QUESTION: How wrong is Matthiessen's rule for Coulomb plus constant-rate scattering under a high-permittivity gate?

I am modelling electrons in the silicon channel of an HfO₂/Si gate stack. One subband is occupied and the electron gas is nondegenerate. Charges at the oxide interface scatter the electrons with a relaxation time proportional to energy, τ₁ = t₀x/b with x = E/(k_B T). A second mechanism has the constant relaxation time τ₂ = t₀.

Matthiessen's rule tells me to add the reciprocals of the two component mobilities. Is there a closed expression for the error this makes? And what does it amount to when the two component mobilities are equal?

ANSWER

Yes. With E₁(b) = ∫_b^∞ (e^(−u)/u) du, the mobility is

μ = (e t₀/m) [1 − b + b² e^b E₁(b)],

whereas Matthiessen's rule gives

μ_M = (e t₀/m) / (1 + b/2).

The rule overestimates the mobility for every b > 0. Equal component mobilities mean b = 2, and there the overestimate is 12.3 %. The derivation follows.

1. PREMISES AND CONVENTIONS

• The electrons occupy one two-dimensional subband with E = ħ²k²/(2m), measured from the subband bottom, and isotropic mass m.
• The equilibrium occupation is f₀ = C e^(−E/k_B T) with C e^(−E/k_B T) ≪ 1 (nondegenerate gas).
• Scattering is elastic, and its probability depends on E and on the magnitude of the scattering angle θ.
• The two mechanisms are independent, so their transition rates add.
• The electric field F is weak, uniform and along the x direction. The response is taken to first order in F.
• e > 0 is the elementary charge, so the force on an electron is −eF. The mobility is μ = −⟨v_x⟩/F, a positive number.

2. WHY THE RATES ADD AT EACH ENERGY

Write f = f₀ + f₁. To first order in F, f₁ has the form A(E) cos φ, where φ is the angle between k and the field. Elastic collisions change f₁ at the rate

Σ_k′ W(k,k′) [f₁(k′) − f₁(k)].

Put φ′ = φ + θ, so that cos φ′ = cos φ cos θ − sin φ sin θ. The sin θ term sums to zero because W is even in θ. What remains is −f₁/τ, with

1/τ = Σ_k′ W(k,k′) (1 − cos θ).

Since W = W₁ + W₂, this gives 1/τ(E) = 1/τ₁(E) + 1/τ₂(E). This addition holds at a fixed energy. Matthiessen's rule makes the same addition after the energy average, and that is where the error enters.

3. WHERE THE TWO RELAXATION TIMES COME FROM

Constant rate: if the squared matrix element depends neither on energy nor on angle, the factor 1 − cos θ averages to 1. The rate is then proportional to the density of states, which is constant in two dimensions. Hence τ₂ = t₀.

Coulomb rate: place N_i point charges ±e per unit area at random, uncorrelated positions in the interface plane. Treat the channel as a sheet of zero thickness in that plane, and silicon and oxide as two half-spaces. Leave out screening by the channel electrons and use the Born approximation.

A charge in the plane between two dielectrics has the in-plane potential energy of magnitude e²/(4πεr), with ε = ε₀(ε_Si + ε_ox)/2. Its two-dimensional Fourier transform is e²/(2εq). Fermi's golden rule, with the density of states m/(2πħ²) per spin, gives

1/τ₁ = (m N_i/ħ³) (1/2π) ∫₀^2π [e²/(2εq)]² (1 − cos θ) dθ.

For elastic scattering q² = 2k²(1 − cos θ). The angular factor cancels, and the integral with its prefactor 1/2π becomes e⁴/(8ε²k²). Inserting k² = 2mE/ħ²,

1/τ₁ = N_i e⁴/(16 ε² ħ E).

So τ₁ is proportional to E. Comparison with 1/τ₁ = b/(t₀x) identifies the parameter:

b = N_i e⁴ t₀/(16 ε² ħ k_B T).

At fixed t₀, T and ε, b is proportional to the interface charge density. The two rates are equal at x = b.

4. THE MOBILITY AS AN ENERGY AVERAGE

In the steady state the field term balances the collision term:

−eF v_x ∂f₀/∂E = −f₁/τ, hence f₁ = eF τ v_x ∂f₀/∂E = −eF τ v_x f₀/(k_B T).

The equilibrium part f₀ carries no current, so

⟨v_x⟩ = Σ v_x f₁ / Σ f₀ = −(eF/k_B T) Σ τ v_x² f₀ / Σ f₀.

Averaged over directions, v_x² is v²/2 = E/m. The density of states is constant and cancels between numerator and denominator. With x = E/(k_B T) and ∫₀^∞ e^(−x) dx = 1,

μ = (e/m) ∫₀^∞ τ(x) x e^(−x) dx ≡ (e/m) ⟨τ⟩.

The weight x e^(−x) is positive and integrates to 1, so ⟨…⟩ is a true average. Its mean energy is ⟨x⟩ = ∫₀^∞ x² e^(−x) dx = 2.

5. THE CLOSED MOBILITY

Adding the rates at each x gives

1/τ = (1/t₀)(b/x + 1), so τ = t₀ x/(x + b).

Define G(b) = μ/(e t₀/m). Then

G(b) = ∫₀^∞ x² e^(−x)/(x + b) dx.

Polynomial division gives x²/(x + b) = x − b + b²/(x + b). The first two terms integrate to 1 − b. In the third, substitute u = x + b:

∫₀^∞ e^(−x)/(x + b) dx = e^b ∫_b^∞ (e^(−u)/u) du = e^b E₁(b).

Therefore

G(b) = 1 − b + b² e^b E₁(b).

6. MATTHIESSEN'S RULE FOR THE SAME MODEL

Each mechanism acting alone gives

μ₁ = (e t₀/m)(1/b) ∫₀^∞ x² e^(−x) dx = (e t₀/m)(2/b),
μ₂ = e t₀/m.

Adding reciprocals, 1/μ_M = 1/μ₁ + 1/μ₂ = (m/(e t₀))(b/2 + 1). In the same units as G,

M(b) = 1/(1 + b/2) = 2/(2 + b).

This is x/(x + b) evaluated at x = 2. Matthiessen's rule thus replaces the average of τ over energy by the value of τ at the mean energy.

The relative error of the rule is

δ(b) = μ_M/μ − 1 = 1/{(1 + b/2)[1 − b + b² e^b E₁(b)]} − 1.

7. THE SIGN OF THE ERROR, AND ITS LIMITS

Compare x/(x + b) with its tangent at x = 2. Direct algebra gives

2/(2 + b) + b(x − 2)/(2 + b)² − x/(x + b) = b(x − 2)²/[(2 + b)²(x + b)].

Now average with the weight x e^(−x). The term linear in x − 2 vanishes because ⟨x⟩ = 2, leaving

M − G = [b/(2 + b)²] ∫₀^∞ x(x − 2)² e^(−x)/(x + b) dx.

The integrand is nonnegative and vanishes only at isolated points, so M > G and δ > 0 for every b > 0.

The same formula bounds the error in two ways:

• Since x/(x + b) < 1 for x > 0, the integral is less than ∫₀^∞ (x − 2)² e^(−x) dx = 2. Dividing by M gives (M − G)/M < b/(2 + b).
• Since x/(x + b) < x/b for x > 0, the integral is less than (1/b) ∫₀^∞ x(x − 2)² e^(−x) dx = 2/b. Dividing by M gives (M − G)/M < 1/(2 + b).

The first bound goes to zero as b → 0, the second as b → ∞. With r = (M − G)/M, the error is δ = r/(1 − r), so it also vanishes in both limits. The rule becomes correct when either mechanism dominates.

b varies along the logarithmic horizontal axis, and the curve shows the relative error δ(b), which depends on no other parameter. The error has a single maximum slightly below b = 2, the marked value at which the component mobilities are equal, and falls towards zero on both sides.

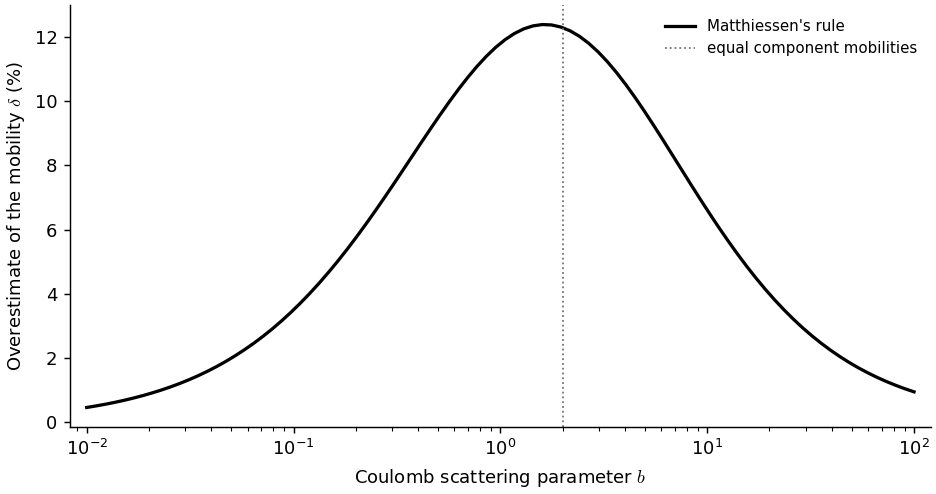

Values in between, from the closed formulas:

b = 1/2: G = 0.731, M = 0.800, δ = 9.48 %
b = 1: G = 0.596, M = 0.667, δ = 11.8 %
b = 2: G = 0.445, M = 0.500, δ = 12.3 %
b = 8: G = 0.186, M = 0.200, δ = 7.59 %

8. CONSEQUENCE FOR EXTRACTING THE COULOMB MOBILITY

Suppose μ and μ₂ are known and the rule is used backwards to find the Coulomb component:

1/μ₁,inf = 1/μ − 1/μ₂, so μ₁,inf = (e t₀/m) G/(1 − G).

The function y/(1 − y) increases on 0 < y < 1, and 0 < G < M < 1. Hence μ₁,inf < (e t₀/m) M/(1 − M) = μ₁. The inferred Coulomb mobility is too low.

By section 3, 1/μ₁ is proportional to N_i. The inferred charge density is therefore too high by the factor

N_i,inf/N_i = μ₁/μ₁,inf = (2/b)(1 − G)/G.

9. NUMBERS FOR A BALANCED HfO₂/Si MODEL CHANNEL

Equal component mobilities require 2/b = 1, hence b = 2. Take T = 300 K and these inputs:

• ε_Si = 11.7, the compiled static value for silicon at that temperature (Ioffe Institute)
• ε_ox = 20, assumed for the HfO₂ layer
• m = 0.2 m_e, an assumed channel mass
• t₀ = 50 fs, an assumed relaxation time

The mobilities and the charge density below belong to this model. The relative error depends on b alone.

Interface charge: solving the expression for b in section 3 gives

N_i = 16 b ε² ħ k_B T/(e⁴ t₀) = 8.36 × 10¹¹ cm⁻².

The two scattering rates are equal at E = 2k_B T = 51.7 meV.

Component mobilities: μ₁ = μ₂ = e t₀/m = 440 cm²/(V s).

Matthiessen's rule halves this value: μ_M = 220 cm²/(V s).

The energy average gives G(2) = −1 + 4e² E₁(2) = 0.4453, so μ = 196 cm²/(V s).

The error is δ(2) = 1/[2G(2)] − 1, which is 12.3 %.

Used backwards on this μ, the rule returns a Coulomb mobility of 353 cm²/(V s) in place of 440 cm²/(V s). The corresponding interface charge density is 1.04 × 10¹² cm⁻², which is 24.6 % above the density put into the model.